When a displaced phonon vacuum leaves Fock space

One electron sits in a quantum dot of the InGaAs kind and pulls on the bulk acoustic phonons. Each phonon oscillator gets a new rest position. The question is whether one unitary operator on the phonon Fock space F can carry all these displacements at once.

1. The model and the claim

Label the phonon modes by k, with ω_k > 0 and [a_k, a_l†] = δ_kl. With the dot occupied by a fixed charge, the van Hove Hamiltonian is

H = Σ ħω_k a_k†a_k + Σ ħ(g_k a_k† + g_k* a_k),

where g_k is an angular frequency. F is spanned by the occupation states with finite total phonon number, built on the vacuum |0⟩.

Pause and predict: which shifted operator b_k removes the linear term?

Take b_k = a_k + α_k with α_k = g_k/ω_k. Then

ħω_k b_k†b_k = ħω_k a_k†a_k + ħ(g_k a_k† + g_k* a_k) + ħ|g_k|²/ω_k.

For any finite set of modes, H is therefore Σ ħω_k b_k†b_k − ΔE, with ΔE = ħ Σ |g_k|²/ω_k. For infinitely many modes, ΔE denotes the limit of these finite sums.

The shift is called unitarily implementable if a unitary U on F satisfies U a_k U† = a_k + α_k for every k. To avoid questions of domain, state this through the bounded Weyl operators W_k(z) = exp(z a_k† − z* a_k):

U W_k(z) U† = W_k(z) exp(z α_k* − z* α_k) for every k and every complex z.

Claim. Let S = Σ |α_k|² = Σ |g_k|²/ω_k².
(i) U exists if and only if S is finite, and then |⟨0|U|0⟩|² = exp(−S).
(ii) Let the spectral density J(ω) = Σ |g_k|² δ(ω − ω_k) become, in the infinite crystal, J(ω) = λω(ω/ω_c)^(s−1) for 0 < ω ≤ ω_c and zero above, with λ > 0 and s > 0. Then S is finite for s > 1, diverges logarithmically for s = 1 and diverges as a power for s < 1, while ΔE is finite for every s > 0.

2. Making the continuum countable

In an infinite crystal the modes carry a continuous wave vector q, with [a(q), a†(q′)] = δ(q − q′) and α(q) = g(q)/ω(q). Cut the frequency axis into shells ω_c e^(−j−1) < ω ≤ ω_c e^(−j), with j an integer. Let S_j be the integral of |α(q)|² over shell j, which equals the integral of J(ω)/ω² over that shell. Assume each S_j is finite.

Pause and predict: how many independent oscillators per shell are displaced?

At most one. For S_j > 0 define

A_j = S_j^(−1/2) ∫_shell α(q)* a(q) d³q.

Then [A_j, A_j†] = 1 and the shift sends A_j to A_j + √S_j. A normalised packet f in the same shell, orthogonal to α, moves by ∫ f*α d³q = 0. If S_j = 0, nothing in that shell moves. The continuum thus becomes a countable list of modes with shifts √S_j or zero, and

S = Σ_j S_j = ∫ J(ω)/ω² dω.

Part (i) for countable modes therefore covers the infinite crystal too.

3. Route one: count phonons in the new vacuum

3a. Necessity and the overlap

Suppose U exists, and set Ω = U|0⟩. Since (a_k + α_k)U|0⟩ = U a_k|0⟩ = 0,

a_k Ω = −α_k Ω for every k.

Pause and predict: once c = ⟨0|Ω⟩ is known, how much freedom is left in Ω?

None. Taking the product with an occupation state gives

√(n_k + 1) ⟨…, n_k + 1, …|Ω⟩ = −α_k ⟨…, n_k, …|Ω⟩.

Repeating this step from the vacuum upwards,

⟨n_1, n_2, …|Ω⟩ = c Π_k (−α_k)^(n_k)/√(n_k!).

Now sum the squared amplitudes. With phonons in the first N modes alone, the sum factorises into exponential series:

|c|² Π_{k≤N} Σ_n |α_k|^(2n)/n! = |c|² exp(S_N), where S_N = Σ_{k≤N} |α_k|².

Each occupation state has finite total number, so it appears once N is large enough. All terms are non-negative, so letting N grow gives

1 = ‖Ω‖² = |c|² lim exp(S_N).

If S_N grows without bound, c must vanish, and then every amplitude of Ω vanishes. This contradicts ‖Ω‖ = 1, so U cannot exist. If S is finite, |c|² = exp(−S), which is the stated squared overlap for any U that implements the shift.

3b. Sufficiency

Let S be finite. For finitely many modes the operator is explicit:

U_N = Π_{k≤N} exp(α_k* a_k − α_k a_k†).

Pause and predict: what must be shown before N may go to infinity?

The vectors U_N ψ must converge, and the limiting operator must have an inverse. For one mode, the Baker–Campbell–Hausdorff formula with a central commutator gives

exp(α*a − αa†) = exp(−|α|²/2) exp(−αa†) exp(α*a),

so its vacuum expectation value is exp(−|α|²/2).

Take a unit vector ψ with phonons in finitely many modes, and let N exceed all their labels. For M > N, the operators U_M and U_N differ by factors that act on modes in their vacuum. Hence

‖U_M ψ − U_N ψ‖² = 2 − 2 exp(−(S_M − S_N)/2).

This tends to zero because S_N converges. Such vectors are dense and every U_N has norm one, so U_N converges strongly on F to some U. The adjoint U_N† is the same product with α_k replaced by −α_k, so it converges strongly too, to some V. From U_N†U_N = U_N U_N† = 1 follow VU = UV = 1. Both limits preserve norms, so U is unitary and V = U†.

For N ≥ k, U_N W_k(z) U_N† = W_k(z) exp(z α_k* − z* α_k). All factors are bounded and converge strongly, so U obeys the same relation. This completes part (i).

3c. The spectral exponent

Keep frequencies above a cutoff ε and integrate directly. For s ≠ 1,

S(ε) = ∫_ε^ω_c J(ω)/ω² dω = λ[1 − (ε/ω_c)^(s−1)]/(s − 1),

and for s = 1, S(ε) = λ ln(ω_c/ε). The energy carries one power of ω fewer in the denominator:

ΔE(ε) = ħ ∫_ε^ω_c J(ω)/ω dω = ħλω_c[1 − (ε/ω_c)^s]/s.

Pause and predict: which of the two survives ε → 0 at s = 1?

The energy, with limit ħλω_c. For general s > 0 its limit is ħλω_c/s. The displacement sum tends to λ/(s − 1) for s > 1. It grows as λ ln(ω_c/ε) for s = 1 and as λ(ω_c/ε)^(1−s)/(1 − s) for s < 1. This is part (ii).

The plot below shows S(ε)/λ against ω_c/ε on a logarithmic frequency axis, with s held fixed along each curve. The line for s = 1 is straight and separates the two behaviours: the curve for s = 3/4 bends upwards, while those for s = 3/2 and s = 3 level off towards 1/(s − 1).

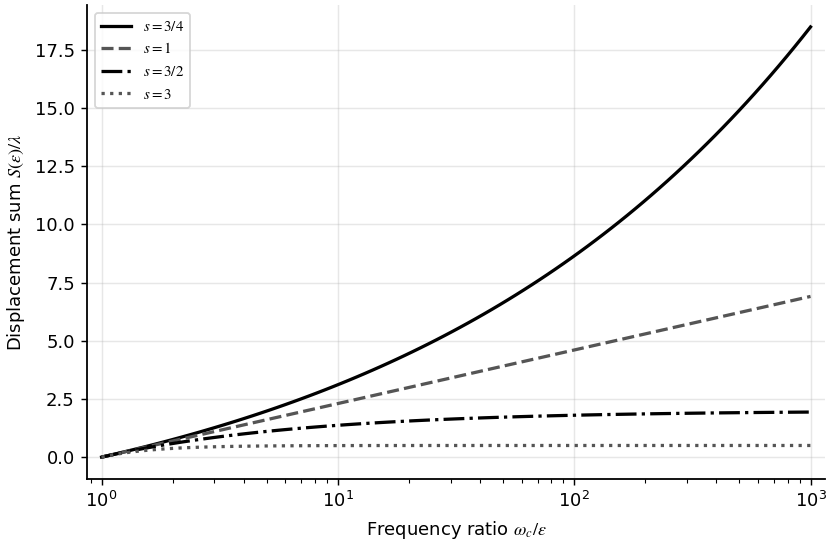

4. Route two: compare two Gaussian measures

This route starts again from the definition of U. It replaces phonon counting by probability distributions of the oscillator coordinates.

4a. Coordinates

A phase in a_k can be absorbed by a redefinition of that mode which leaves |0⟩ unchanged, so take α_k real and non-negative. Define

q_k = (a_k + a_k†)/√2 and p_k = (a_k − a_k†)/(i√2).

Pause and predict: which of these moves under the shift?

The coordinate moves, q_k → q_k + d_k with d_k = √2 α_k, while p_k stays.

Represent F as the space of square-integrable functions of the sequence q = (q_1, q_2, …) with respect to the measure μ = Π μ_k, where μ_k has density π^(−1/2) exp(−q_k²). The vacuum is the constant function 1, and each q_k acts by multiplication. In a state with unit vector Φ, the joint distribution of all coordinates is |Φ(q)|² dμ. Every state of F thus has a coordinate distribution that is absolutely continuous with respect to μ.

4b. The distribution that U would need

If U exists, then for bounded functions f of finitely many coordinates

⟨U0|f(q + d)|U0⟩ = ⟨0|f(q)|0⟩.

In the state U|0⟩, the sequence q + d has distribution μ. So q has the distribution μ′ = Π μ′_k, where μ′_k has density π^(−1/2) exp(−(q_k + d_k)²).

Everything now depends on whether μ and μ′ are compatible. Compare one factor at a time by the overlap of the square roots of the densities:

ρ_k = π^(−1/2) ∫ exp(−q²/2 − (q + d_k)²/2) dq.

Pause and predict: complete the square before reading on.

The exponent is −(q + d_k/2)² − d_k²/4. The Gaussian integral gives ρ_k = exp(−d_k²/4) = exp(−α_k²/2), and hence

Π ρ_k = exp(−S/2), which is read as zero when S diverges.

Kakutani's theorem applies to products of probability measures whose corresponding factors are mutually absolutely continuous, as μ_k and μ′_k are. It says that μ and μ′ are mutually absolutely continuous if Π ρ_k > 0 and mutually singular if Π ρ_k = 0.

If S diverges, μ′ is singular with respect to μ. No vector of F can then have μ′ as its coordinate distribution, so U does not exist.

4c. Building U

If S is finite, the density dμ′/dμ exists and is positive almost everywhere. Define

(Uψ)(q) = √(dμ′/dμ)(q) ψ(q + d).

Pause and predict: why is the square root there?

It preserves the norm: ∫ |Uψ|² dμ = ∫ |ψ(q + d)|² dμ′ = ∫ |ψ|² dμ. Mutual absolute continuity also provides the inverse map, so U is unitary. By its definition, U f(q) U† = f(q + d).

The operator exp(itp_k) translates q_k by t and carries the square root of its own density. Applied in either order with U, it gives the total translation, with the square root of the density that belongs to this total, by the chain rule for densities. So U commutes with exp(itp_k), as an unshifted p_k requires. Functions of q_k together with exp(itp_k) generate the Weyl operators, so the shift is implemented.

The overlap is one integral:

⟨0|U|0⟩ = ∫ √(dμ′/dμ) dμ = Π ρ_k = exp(−S/2).

Its square is exp(−S). The Fock representation is irreducible, so any other implementing unitary differs from this U by a phase and has the same squared overlap. Part (i) is proved a second time.

4d. The spectral exponent, shell by shell

Use the shells of section 2, starting at j = 0. Put ω = ω_c e^(−j) y with e^(−1) < y ≤ 1. Then

S_j = e^(−j(s−1)) S_0, with S_0 = λ ∫ y^(s−2) dy taken from e^(−1) to 1.

Pause and predict: what kind of series is Σ S_j?

A geometric series with ratio e^(−(s−1)). It converges for s > 1, and with S_0 = λ[1 − e^(−(s−1))]/(s − 1) its sum is λ/(s − 1). At s = 1 every shell contributes the same amount λ. The sum is then proportional to the number of shells, which is the logarithm of the frequency ratio. For s < 1 the terms grow geometrically, which gives a power of that ratio.

The energies of the shells form a geometric series with ratio e^(−s), which converges for every s > 0. At s = 1 infinitely many oscillators are displaced by the same amount √λ, but their energies fall with frequency. Part (ii) is proved a second time.

5. What each route assumes

Both routes assume linear coupling to a static charge, ω_k > 0, countably many modes after the shell construction, and the ordinary Fock space F.

Route one further assumes that
– the finite-number occupation states are complete in F;
– the Baker–Campbell–Hausdorff formula holds for one oscillator;
– a strong limit of operators can be fixed on a dense set when their norms are bounded.

Route two further assumes that
– F is represented by functions over the product Gaussian measure μ, with |0⟩ as the constant 1;
– Kakutani's theorem holds for the two product measures;
– the Fock representation is irreducible, which is used to carry the overlap over to every implementing U.

Route one uses no measure on infinitely many coordinates. Route two uses no phonon-number expansion and no limit of displacement operators.

6. A model dot

Let the electron density be an isotropic Gaussian proportional to exp(−r²/l²). Its Fourier transform is F_e(q) = exp(−q²l²/4). Use one isotropic phonon branch ω = cq in a crystal of volume V and mass density ρ, and let V go to infinity. The assumed parameters are l = 4 nm, c = 5000 m/s and ρ = 5500 kg/m³. All values below belong to this model. Consider two couplings, one at a time.

Deformation coupling: |g_q| = (Dq/ħ) √(ħ/(2ρVω)) F_e(q), with an assumed D = 8 eV.

Piezoelectric coupling: |g_q| = (P/ħ) √(ħ/(2ρVω)) F_e(q), with an assumed direction-independent P = 1 eV/nm.

Pause and predict: find the low-frequency exponent s for each.

The number of modes per unit frequency is Vω²/(2π²c³). Multiplying it by |g_q|² gives

J_D(ω) = D²ω³/(4π²ρħc⁵) exp(−ω²l²/(2c²)), so s = 3;
J_P(ω) = λω exp(−ω²l²/(2c²)), with λ = P²/(4π²ρħc³), so s = 1.

For the deformation coupling both integrals converge:

S = D²/(4π²ρħc³l²) = 0.0359,
ΔE = √(π/2) D²/(4π²ρc²l³) = 0.0370 meV.

The squared vacuum overlap is exp(−S) = 0.965, and the displaced vacuum lies in F.

For the piezoelectric coupling λ = 0.00897. Cut the integral off at ε = c/R, where R is a chosen length. With z = l²/(2R²) and the substitution t = ω²l²/(2c²),

S(R) = (λ/2) ∫_z^∞ e^(−t)/t dt.

Integrate by parts and use ∫_0^∞ e^(−t) ln t dt = −γ, where γ is Euler's constant. As R grows,

S(R) = λ[ln(√2 R/l) − γ/2] + terms that vanish.

The energy converges to ΔE = √(π/2) ħλc/l = 0.00925 meV. Since J_P(ω) ≤ λω, the part still missing at cutoff R is at most ħλc/R. Dropping the vanishing terms gives:

R (mm) | S(R) | exp(−S(R)) | bound on missing energy (eV)
0.001 | 0.0500 | 0.951 | 2.95 × 10⁻⁸
1 | 0.112 | 0.894 | 2.95 × 10⁻¹¹
1000 | 0.174 | 0.840 | 2.95 × 10⁻¹⁴

In this limiting form each tenfold increase of R adds λ ln 10 = 0.0207 to S, so S rises by one for every 48.4 decades of R. The rise is slow but has no end. In the infinite crystal no vector of F is annihilated by all b_k.

Pause and predict: what happens if a hole with the opposite piezoelectric coupling joins the electron?

Give the hole a Gaussian density of assumed length l_h = 3 nm. The factor F_e is replaced by F_e − F_h, which starts as (l_h² − l²)q²/4. Its square adds four powers of ω, so s rises from 1 to 5. With u = q², A = l²/4 and B = l_h²/4,

S = (λ/2) ∫_0^∞ (e^(−Au) − e^(−Bu))² du/u = λ ln[(l² + l_h²)/(2 l l_h)] = 3.66 × 10⁻⁴.

The integral follows from Frullani's formula ∫_0^∞ (e^(−xu) − e^(−yu)) du/u = ln(y/x), applied to the two differences in the expanded square. The cancelling charges remove the infrared divergence, and the displaced vacuum of the neutral pair lies in F.